# Does LOC = νL survive if the lower flammability limit shifts as inert gas is added?

I am working on a solvent waste tank whose headspace contains acetone vapour, air and a blanket gas. I want the limiting oxygen concentration (LOC), the smallest oxygen mole fraction at which any mixture of the three is flammable.

The derivation I have takes two premises:

1. The lower flammability limit $L$, as a mole fraction of fuel in the whole mixture, stays constant as inert gas replaces air.
2. The nose of the flammable region, its point of least oxygen, lies on the stoichiometric line.

It concludes

$$\mathrm{LOC}=\nu L ,$$

where $\nu$ is the number of moles of O₂ consumed per mole of fuel. For acetone,

$$\mathrm{C_3H_6O}+4\,\mathrm{O_2}\rightarrow 3\,\mathrm{CO_2}+3\,\mathrm{H_2O},$$

so $\nu=4$. With an assumed lower limit of 2.5% in air, I get an LOC of 10%.

The first premise bothers me. Where exactly does it enter, what replaces the formula if $L$ changes with the amount of inert gas, and how much does this matter for my tank? Does it matter whether the blanket is nitrogen or carbon dioxide?

---

## Answer

The constant limit enters at one step: the lower limit in air is used at the nose, where the mixture contains added inert gas. If the limit instead varies as $L(y)=L_0(1+sy)$, with $y$ the mole fraction of added inert gas, then to first order in $s$

$$\boxed{\;\mathrm{LOC}\simeq\nu L_0\left[1+s\left(1-\frac{L_0}{x_{\rm st}}\right)\right]\;}$$

where $L_0$ is the limit in air and $x_{\rm st}$ is the stoichiometric fuel fraction in air. A heat balance gives $s$ as the relative difference between the heat capacities of the inert gas and of air. In the model tank below, the full correction is −0.631% of $\nu L_0$ for nitrogen and +21.7% for carbon dioxide.

### Where the constant limit enters

All fractions are mole fractions of the whole mixture, at fixed initial temperature and pressure. Let $x$ be the fuel fraction and $y$ the added inert fraction. The rest is air, with oxygen fraction $a$, so

$$x_{\rm O}=a(1-x-y).$$

Nitrogen that arrives with the air counts as air. If the blanket gas is nitrogen too, $y$ counts the nitrogen in excess of the air's own share.

On the stoichiometric line $x_{\rm O}=\nu x$. Combining the two relations gives the inert fraction along this line:

$$y=1-\frac{x}{x_{\rm st}},\qquad x_{\rm st}=\frac{a}{a+\nu}.$$

At $x=x_{\rm st}$ there is no added inert gas. Moving down the line, the fuel and oxygen fractions fall together while $y$ rises.

By your second premise, the nose is the point where this line leaves the flammable region. There the fuel fraction equals the lower limit *for that amount of inert gas*:

$$x_*=L(y_*),\qquad \mathrm{LOC}=\nu L(y_*).$$

So far nothing has been said about $L$ being constant. The first premise now replaces $L(y_*)$ by $L(0)=L_0$, and $\nu L_0$ follows. The stoichiometric factor $\nu$ is untouched by this replacement. What changes when the premise is dropped is the limit that $\nu$ multiplies.

### The correction for a sloping limit

Let

$$L(y)=L_0(1+sy),\qquad s>-1,\qquad \varphi=\frac{L_0}{x_{\rm st}}<1 .$$

The number $\varphi$ is the lower limit in air measured in units of the stoichiometric fraction. Inserting the line's $y$ at the nose gives

$$x_*=L_0\left[1+s\left(1-\frac{x_*}{x_{\rm st}}\right)\right].$$

The unknown appears on both sides because a higher limit moves the nose to a place with less inert gas. Collecting the terms in $x_*$,

$$x_*(1+s\varphi)=L_0(1+s),$$

and therefore

$$\mathrm{LOC}=\nu L_0\,\frac{1+s}{1+s\varphi}.$$

The relative correction is

$$\frac{\mathrm{LOC}-\nu L_0}{\nu L_0}=\frac{s(1-\varphi)}{1+s\varphi}
= s(1-\varphi)-s^2\varphi(1-\varphi)+\dots$$

The first term is the boxed result. It has a direct reading: $1-\varphi$ is the inert fraction at the uncorrected nose, and $s$ is the relative change of the limit per unit inert fraction. Their product is the relative change of the limit at that point.

The denominator $1+s\varphi$ accounts for the shift of the nose itself. Since $s>-1$ and $\varphi<1$, it is positive, so the sign of the correction is the sign of $s$:

- If inert gas raises the lower limit, $\nu L_0$ lies below the LOC.
- If inert gas reduces the lower limit, $\nu L_0$ lies above the LOC, which is the unsafe side for an oxygen setpoint.

### What sets the slope

To find $s$, take a thermal model of the limit: a mixture is flammable if its adiabatic combustion products reach at least a threshold temperature $T_f$, and $T_f$ does not depend on the inert gas. Combustion is complete, at constant pressure, without dissociation, and the gases are ideal.

Let $q$ be the heat released per mole of fuel at the initial temperature $T_0$, with water left as vapour. Let $h_i$ be the molar enthalpy rise of gas $i$ between $T_0$ and $T_f$, and let $h_P=3h_{\rm CO_2}+3h_{\rm H_2O}$ be the rise for the products of one mole of fuel. At the lower limit, the heat released just warms everything present after combustion:

$$x(q-h_P)=(x_{\rm O}-\nu x)h_{\rm O}+(1-a)(1-x-y)h_{\rm N}+y h_I .$$

The terms on the right are leftover oxygen, nitrogen from the air, and added inert gas. Define the enthalpy rise of one mole of air,

$$h_A=a h_{\rm O}+(1-a)h_{\rm N},$$

and collect the terms proportional to fuel in $K=q-h_P+\nu h_{\rm O}$. The balance becomes

$$xK=(1-x-y)h_A+y h_I .$$

Solving for $x$,

$$L(y)=\frac{h_A+y(h_I-h_A)}{K+h_A}
=L_0\left[1+\left(\frac{h_I}{h_A}-1\right)y\right],
\qquad L_0=\frac{h_A}{K+h_A}.$$

So the linear form is a result of this model, and its slope is

$$s=\frac{h_I}{h_A}-1 .$$

The first premise now has a physical meaning: **the lower limit is constant when a mole of inert gas absorbs as much heat as the mole of air it replaces.** At the lower limit the fuel is the scarce reactant, so exchanging surplus air for inert gas leaves the heat release per mole of fuel unchanged. What changes is the heat needed to warm the mixture.

The heat of combustion does not appear in $s$. At a given $T_f$, it affects the LOC only through $L_0$. The threshold temperature enters $s$ through the ratio of enthalpy rises. If each gas is given a constant mean heat capacity $c_i$ over the range, then $h_i=c_i(T_f-T_0)$ and

$$s=\frac{c_I}{c_A}-1,\qquad c_A=a c_{\rm O}+(1-a)c_{\rm N}.$$

### Is the second premise still consistent?

It is, under one condition. Hold the oxygen fraction fixed, which also fixes the amount of air, and exchange inert gas for fuel.

On the lean side, each added mole of fuel improves the heat balance by $K+h_I$. This is positive, because $0<L_0<1$ and $h_A>0$ require $K>0$. The best mixture on this side is therefore the stoichiometric one.

On the rich side, oxygen caps the heat release. Let the surplus fuel be warmed without reacting, with molar enthalpy rise $h_F$. Replacing a mole of inert gas by surplus fuel then changes the heat demand by $h_F-h_I$. If $h_F\ge h_I$, the replacement gives no gain.

With that condition, the stoichiometric mixture is the most favourable one at every oxygen fraction up to $\nu x_{\rm st}$, and the nose stays on the stoichiometric line. I keep this condition as a premise for the tank.

### Numbers for the tank

The model air contains 21% oxygen, an assumed round composition. Its stoichiometric fuel fraction is

$$x_{\rm st}=\frac{a}{a+4},$$

which is 4.99%. Your assumed limit of 2.5% gives $\varphi=$ 0.501, so the factor $1-\varphi$ is 0.499.

For the mean molar heat capacities between $T_0$ and $T_f$, I take these assumed values:

| Gas | Assumed mean heat capacity, J/(mol K) |
|---|---:|
| nitrogen | 33 |
| oxygen | 35 |
| carbon dioxide | 52 |
| water vapour | 42 |

The model air then has $c_A=$ 33.4 J/(mol K). The two blanket gases give:

| Quantity | Nitrogen | Carbon dioxide |
|---|---:|---:|
| slope $s$ | −0.0126 | 0.556 |
| first-order correction $s(1-\varphi)$ | −0.627% | 27.7% |
| full correction for linear $L(y)$ | −0.631% | 21.7% |
| LOC from $\nu L_0$ | 10% | 10% |
| corrected LOC | 9.94% | 12.2% |
| added inert fraction at the nose | 50.2% | 39.0% |

The corrections are relative to $\nu L_0$, while the last three rows are mole percentages of the whole mixture.

**Nitrogen.** The correction is less than one percent of the LOC. It does not vanish, because replacing air by nitrogen also removes oxygen, whose assumed heat capacity differs from that of nitrogen. The slope can be written as

$$s_{\rm N}=\frac{a(c_{\rm N}-c_{\rm O})}{c_A}.$$

Two things keep it small here: the difference of the two capacities is small compared with $c_A$, and it is multiplied by the oxygen fraction of air. Its sign is negative, so $\nu L_0$ lies above the corrected LOC, by 0.0631 percentage points of oxygen.

**Carbon dioxide.** Each mole absorbs more heat than the air it replaces, so the lower limit rises along the way to the nose. The corrected LOC is 2.17 percentage points above $\nu L_0$. The first-order term overstates the full correction because it evaluates the limit at the old nose, which contains more inert gas than the new one.

The mean heat capacity $c_I$ of the blanket gas is varied in the figure, which shows the LOC from the full correction, from the first-order formula and from $\nu L_0$, with $L_0$ fixed at 2.5% and the model air at 21% oxygen. All three agree at $c_I=c_A=$ 33.4 J/(mol K), close to nitrogen. Away from this point the first-order line lies above the full curve on both sides, and at carbon dioxide the gap is clearly visible.

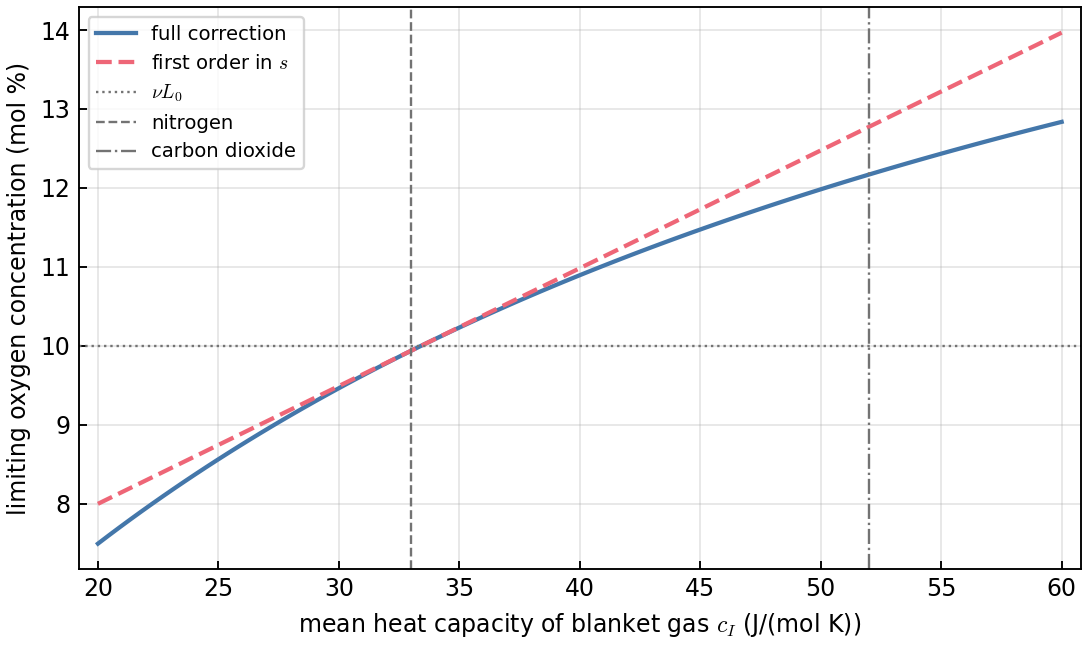

### A direct check by heat balance

The corrected LOC can be checked without using $L(y)$. Assume a heat of combustion of 1700 kJ/mol for the model vapour. The limit mixture in air then warms by 1180 K, which fixes the threshold.

Now follow the stoichiometric line with carbon dioxide as the blanket gas. For a fuel fraction $x$, the products contain $3x$ of CO₂ and $3x$ of H₂O from the fuel, $\nu x(1-a)/a$ of nitrogen from the air, and $1-x/x_{\rm st}$ of added CO₂. The temperature rise is

$$\Delta T(x)=\frac{xq}{3x(c_{\rm CO_2}+c_{\rm H_2O})+\nu x\frac{1-a}{a}c_{\rm N}+\left(1-\frac{x}{x_{\rm st}}\right)c_{\rm CO_2}} .$$

Setting it equal to the threshold rise and solving numerically gives $x=$ 3.04%. Multiplying by 4 gives an oxygen fraction of 12.2%, in agreement with the table. The same calculation with added nitrogen gives 9.94%.

### How much depends on the assumed limit?

The value of $L_0$ affects the correction through $\varphi$. For the carbon dioxide blanket, other assumed limits give:

| Assumed $L_0$ in air | $\nu L_0$ | Full correction | Corrected LOC |
|---:|---:|---:|---:|
| 2% | 8% | 27.2% | 10.2% |
| 2.5% | 10% | 21.7% | 12.2% |
| 3% | 12% | 16.6% | 14.0% |

A lower $L_0$ puts the nose further from air, so more inert gas is present there and the changed heat capacity has more effect. In the opposite limit, $L_0\to x_{\rm st}$, the nose reaches the air mixture itself. No inert gas is present there, and the correction vanishes.

You can also turn the question around and ask which slope produces a chosen relative correction $\delta$. Solving the full expression gives

$$s=\frac{\delta}{1-\varphi-\delta\varphi}.$$

For your original $L_0$ and $\delta=$ 10%, this is $s=$ 0.223. It corresponds to a blanket gas with a mean heat capacity of 40.9 J/(mol K).

### What this means for the oxygen setpoint

The LOC belongs to a particular blanket gas, even though $\nu L_0$ contains no property of that gas. This matters if the tank is switched from carbon dioxide to nitrogen.

Take the stoichiometric mixture at the carbon dioxide LOC, with 12.2% oxygen and 3.04% fuel. If the same inert fraction is supplied as nitrogen, the model's lower limit is 2.49%. The fuel fraction exceeds it, so the mixture is flammable. An oxygen setpoint at the carbon dioxide LOC therefore does not protect the nitrogen-blanketed tank.

For this model tank, use the corrected value for the gas actually supplied. If either gas may be supplied, the lower of the two values, 9.94% oxygen, is the limit that covers both. It is a flammability boundary, so a working setpoint has to lie below it by the error of the oxygen reading and by any difference in oxygen content between the sampling point and the rest of the headspace.